# Contrast fading of two displaced pole images

## Question

A dipole source illuminates a thick mask that carries a line grating. Each pole forms a sinusoidal image of pitch $p$ on the wafer. The two images have equal contrast $C$, carry the fractions $w_1$ and $w_2$ of the mean intensity, and are displaced from each other by $D$.

1. Relate $D$ to the phases of the diffraction orders. (4 marks)
2. Add the two images and write the sum as one sinusoid. (5 marks)
3. Derive the contrast of the sum and its value for equal poles. (5 marks)
4. Find the position and the edge slope of the summed image. (4 marks)
5. Derive the largest displacement that keeps a required fraction $m$ of the contrast. (3 marks)
6. Examine two corrections: a pupil phase, and a separate exposure for each pole. (4 marks)
7. Evaluate the results for a dipole with a 60/40 intensity imbalance. (5 marks)

## Premises and conventions

- The grating lines run along $y$, and $x$ is the wafer coordinate across them. All lengths are on the wafer scale. The wave number of the grating is $k=2\pi/p$.
- Each pole is a monochromatic point source. The electric field is parallel to the lines, so the fields of the diffraction orders add as scalars.
- The poles lie symmetrically about the optical axis. From pole 1 the pupil passes the zeroth order at transverse wave number $-k/2$ and the first order at $+k/2$. From pole 2 it passes the zeroth order at $+k/2$ and the opposite first order at $-k/2$.
- The poles are mutually incoherent: the time average of the product of their fields vanishes, and their intensities add.
- Contrast means $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$.
- The fractions satisfy $w_1>0$, $w_2>0$ and $w_1+w_2=1$. They refer to the mean intensities of the two images on the wafer. The single-pole contrast satisfies $0<C\le 1$.

## Solution 1: displacement from diffraction phases

Let $a_j$ be the complex amplitude of the zeroth order from pole $j$, and $b_j$ that of the first order, both non-zero. The fields on the wafer are

$$E_1=a_1e^{-ikx/2}+b_1e^{ikx/2},\qquad E_2=a_2e^{ikx/2}+b_2e^{-ikx/2}.$$

Define the phase of the first order relative to the zeroth order by $\varphi_j=\arg b_j-\arg a_j$. Taking the squared modulus, with the common constant factor of the intensity left out, gives

$$I_1=|a_1|^2+|b_1|^2+2|a_1||b_1|\cos(kx+\varphi_1),$$

$$I_2=|a_2|^2+|b_2|^2+2|a_2||b_2|\cos(kx-\varphi_2).$$

The second line uses $\cos(-kx+\varphi_2)=\cos(kx-\varphi_2)$. The sign of the phase differs between the two lines because the first order lies on opposite sides of the zeroth order for the two poles.

With the mean intensity $A_j=|a_j|^2+|b_j|^2$ and the contrast $C_j=2|a_j||b_j|/A_j$, both images take the form

$$I_j=A_j\left[1+C_j\cos k(x-x_j)\right],\qquad x_1=-\frac{\varphi_1}{k},\qquad x_2=\frac{\varphi_2}{k}.$$

The displacement of image 2 relative to image 1 is therefore

$$D=x_2-x_1=\frac{\varphi_1+\varphi_2}{k}=\frac{p}{2\pi}(\varphi_1+\varphi_2).$$

Both images repeat with period $p$, so $D$ is defined up to a multiple of $p$. The representative with $-p/2<D\le p/2$ is used below, which pairs a peak of image 1 with a nearest peak of image 2.

If the mask gives both poles the same phase $\varphi$, the displacement is $D=p\varphi/\pi$, up to a multiple of $p$. Equal phases thus move the two images in opposite directions. If instead all order amplitudes are real, each $\varphi_j$ is $0$ or $\pi$. With equal phases, $D$ is then zero up to a multiple of $p$, and the images coincide.

## Solution 2: sum of the images

The question sets $C_1=C_2=C$. The intensity fractions are $w_j=A_j/(A_1+A_2)$. Since the poles are incoherent, the total intensity is $I=I_1+I_2$. Division by $A_1+A_2$ gives the normalised image

$$J=\frac{I}{A_1+A_2}=1+C\left[w_1\cos k(x-x_1)+w_2\cos k(x-x_2)\right],$$

where $w_1+w_2=1$ has been used for the constant term.

Measure the position from the midpoint of the two peaks:

$$\xi=x-\frac{x_1+x_2}{2},\qquad x-x_1=\xi+\frac D2,\qquad x-x_2=\xi-\frac D2.$$

Let $\delta=kD/2=\pi D/p$. The bracket becomes

$$S=w_1\cos(k\xi+\delta)+w_2\cos(k\xi-\delta).$$

The addition theorem $\cos(u\pm v)=\cos u\cos v\mp\sin u\sin v$ expands it to

$$S=(w_1+w_2)\cos\delta\cos k\xi+(w_2-w_1)\sin\delta\sin k\xi.$$

The first prefactor equals 1, so

$$S=\cos\delta\cos k\xi+(w_2-w_1)\sin\delta\sin k\xi.$$

The two coefficients are the Cartesian components of a vector in a plane. Write them in polar form, with length $M\ge 0$ and angle $\psi$:

$$M\cos\psi=\cos\delta,\qquad M\sin\psi=(w_2-w_1)\sin\delta.$$

Then $S=M(\cos\psi\cos k\xi+\sin\psi\sin k\xi)=M\cos(k\xi-\psi)$, and

$$J=1+CM\cos(k\xi-\psi).$$

The sum is a sinusoid of the original pitch, with its modulation multiplied by $M$.

## Solution 3: contrast of the sum

Squaring and adding the two component equations eliminates $\psi$:

$$M^2=\cos^2\delta+(w_1-w_2)^2\sin^2\delta.$$

From $w_1+w_2=1$ it follows that

$$(w_1-w_2)^2=(w_1+w_2)^2-4w_1w_2=1-4w_1w_2,$$

and hence

$$M^2=1-4w_1w_2\sin^2\delta.$$

The half-angle relation $2\sin^2\delta=1-\cos2\delta$ turns this into

$$M^2=1-2w_1w_2+2w_1w_2\cos2\delta.$$

Finally, $1-2w_1w_2=(w_1+w_2)^2-2w_1w_2=w_1^2+w_2^2$, and $2\delta=2\pi D/p$, so

$$M=\sqrt{w_1^2+w_2^2+2w_1w_2\cos\frac{2\pi D}{p}}.$$

Over one period the cosine in $J$ takes both values $+1$ and $-1$. The extreme intensities are therefore $J_{\max}=1+CM$ and $J_{\min}=1-CM$. Their difference is $2CM$ and their sum is 2. The contrast of the summed image is

$$\boxed{C_{\mathrm{sum}}=CM=C\sqrt{w_1^2+w_2^2+2w_1w_2\cos\frac{2\pi D}{p}}}$$

**Equal poles.** For $w_1=w_2=1/2$ the term with $(w_1-w_2)^2$ vanishes, $M^2=\cos^2\delta$, and

$$C_{\mathrm{sum}}=C\left|\cos\frac{\pi D}{p}\right|.$$

The modulus is required because $M$ is a length.

**Dependence on displacement.** On $0\le|D|\le p/2$ the function $\sin^2(\pi D/p)$ rises from 0 to 1. For fixed fractions, $M$ therefore falls steadily from 1 to $|w_1-w_2|$. Equal poles lose all modulation at $|D|=p/2$, whereas unequal poles retain the contrast $C|w_1-w_2|$.

**Dependence on imbalance.** For fixed $D\ne0$, the form $M^2=\cos^2\delta+(w_1-w_2)^2\sin^2\delta$ is smallest at $w_1=w_2$. An imbalance thus reduces the fading at a given displacement and given $C$.

The dependence of the fading factor $M$ on displacement and imbalance is plotted against $|D|/p$ for the fixed fractions $w_1=$ 0.5, 0.6 and 0.8, with $w_2=1-w_1$. All three curves start at $M=1$ and fall to $|w_1-w_2|$ at $|D|=p/2$, where only the curve for equal poles reaches zero. At every displacement in between, the more unequal pair keeps the larger share of its contrast.

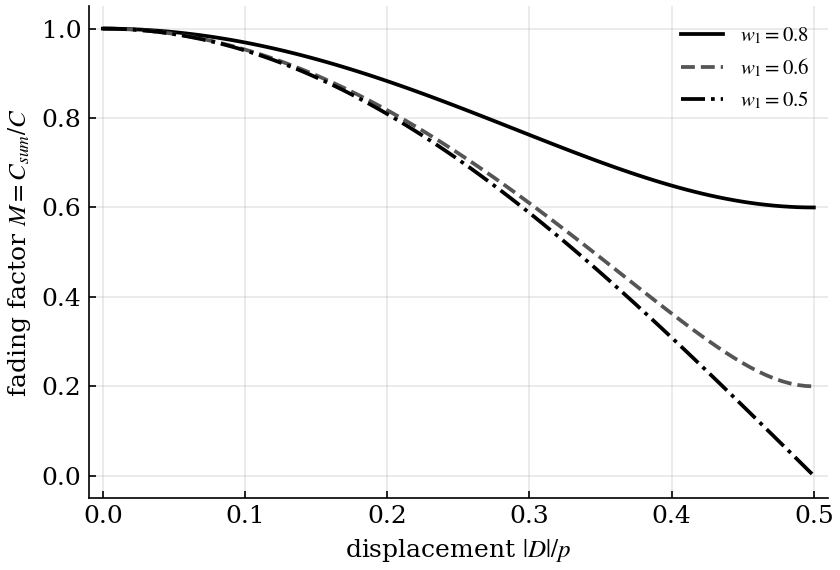

**Small displacement.** With $\sin\delta=\delta+O(\delta^3)$ and $\sqrt{1-u}=1-u/2+O(u^2)$,

$$M=1-2\pi^2w_1w_2\frac{D^2}{p^2}+O\!\left(\frac{D^4}{p^4}\right).$$

The loss of contrast begins at second order in $D$.

## Solution 4: position and edge slope

For $M>0$ the summed image has a peak where $k\xi=\psi$. If $|D|<p/2$, then $\cos\delta>0$, so $\cos\psi>0$ and $\psi$ can be taken between $-\pi/2$ and $\pi/2$. Dividing the component equations gives $\tan\psi=(w_2-w_1)\tan\delta$, and the peak lies at

$$\xi_c=\frac{p}{2\pi}\arctan\left[(w_2-w_1)\tan\frac{\pi D}{p}\right].$$

Equal poles give $\xi_c=0$. For $w_1>w_2$ and $D>0$ the result is negative, which is the side of image 1. The summed peak is displaced from the midpoint towards the stronger image.

At the mean intensity level, $J=1$ and $\cos(k\xi-\psi)=0$. There the sine has modulus 1. Differentiating $J$ gives the logarithmic edge slope

$$\left|\frac{d\ln J}{dx}\right|_{J=1}=kCM=\frac{2\pi}{p}C_{\mathrm{sum}}.$$

The edge slope at this level is therefore reduced by the same factor $M$ as the contrast.

## Solution 5: tolerated displacement

Require $M\ge m$ with $|w_1-w_2|\le m\le1$. Both sides are non-negative, so the condition may be squared:

$$1-4w_1w_2\sin^2\frac{\pi D}{p}\ge m^2
\quad\Longleftrightarrow\quad
\sin^2\frac{\pi D}{p}\le\frac{1-m^2}{4w_1w_2}.$$

The right-hand side does not exceed 1, because $m^2\ge(w_1-w_2)^2=1-4w_1w_2$. On $|D|\le p/2$ the left-hand side increases with $|D|$, so the condition is equivalent to

$$|D|\le D_m=\frac{p}{\pi}\arcsin\sqrt{\frac{1-m^2}{4w_1w_2}}.$$

For $m<|w_1-w_2|$ every displacement satisfies the requirement, since $M$ never falls below $|w_1-w_2|$.

## Solution 6: correction

**Pupil phase.** Let the projection optics add a phase $P(q)$ to a wave of transverse wave number $q$, the same function for both poles. Define $\Delta=P(k/2)-P(-k/2)$. The positions of the orders stated in the premises give

$$\varphi_1\to\varphi_1+\Delta,\qquad \varphi_2\to\varphi_2-\Delta.$$

The sum $\varphi_1+\varphi_2$ is unchanged, and so is $D$. The peak positions become $x_1-\Delta/k$ and $x_2-\Delta/k$. Such a phase moves both images together and leaves the fading factor $M$ as it was.

**Separate exposures.** Expose the wafer first with pole 1 and then with pole 2, keeping the dose fractions $w_1$ and $w_2$. Assume that the doses add linearly. Displace the second image on the wafer by $s$. Its peak moves from $x_2$ to $x_2+s$, and the relative displacement becomes $D+s$. The derivation of Solutions 2 and 3 then applies to the summed dose with $D$ replaced by $D+s$:

$$C_{\mathrm{sum}}(s)=C\sqrt{1-4w_1w_2\sin^2\frac{\pi(D+s)}{p}}.$$

The choice $s=-D$ makes the sine vanish and restores the contrast $C$ for every pair of fractions. Both images then peak at $x_1$. A partial correction meets the requirement $M\ge m$ if $|D+s|\le D_m$. For $D>D_m$ the smallest sufficient shift has the magnitude $D-D_m$ and is directed opposite to $D$.

## Solution 7: dipole with unequal poles

Consider a model grating image of pitch $p=$ 32 nm. The mean image intensities of the poles stand in the ratio 60/40, so $w_1=$ 0.6 and $w_2=$ 0.4. The single-pole contrast is assumed to be $C=$ 0.9, and the mask phase is assumed to be $\varphi_1=\varphi_2=$ 0.4 rad. The required fraction of the contrast is $m=$ 0.95.

**Displacement.** From $D=p\varphi/\pi$,

$$D=4.07\ \text{nm},\qquad \frac{2\pi D}{p}=0.80\ \text{rad}.$$

**Contrast.** The terms under the root are

$$w_1^2+w_2^2=0.520,\qquad 2w_1w_2\cos\frac{2\pi D}{p}=0.3344.$$

They give

$$M=0.9243,\qquad C_{\mathrm{sum}}=CM=0.8319.$$

Equal poles with the same $D$ and $C$ would give $M=$ 0.9211. The imbalance thus leaves a larger contrast, in agreement with Solution 3.

**Position and slope.** The summed peak lies at $\xi_c=$ −0.430 nm from the midpoint, on the side of the stronger pole 1. The logarithmic edge slope at the mean level is 0.163 nm$^{-1}$.

**Correction.** The tolerated displacement is $D_m=$ 3.30 nm. The model's displacement exceeds it, so the requirement is not met without correction. With separate exposures, a shift of the second image by 0.771 nm towards the first meets the requirement, and a shift by the full 4.07 nm restores $C_{\mathrm{sum}}=C=$ 0.9.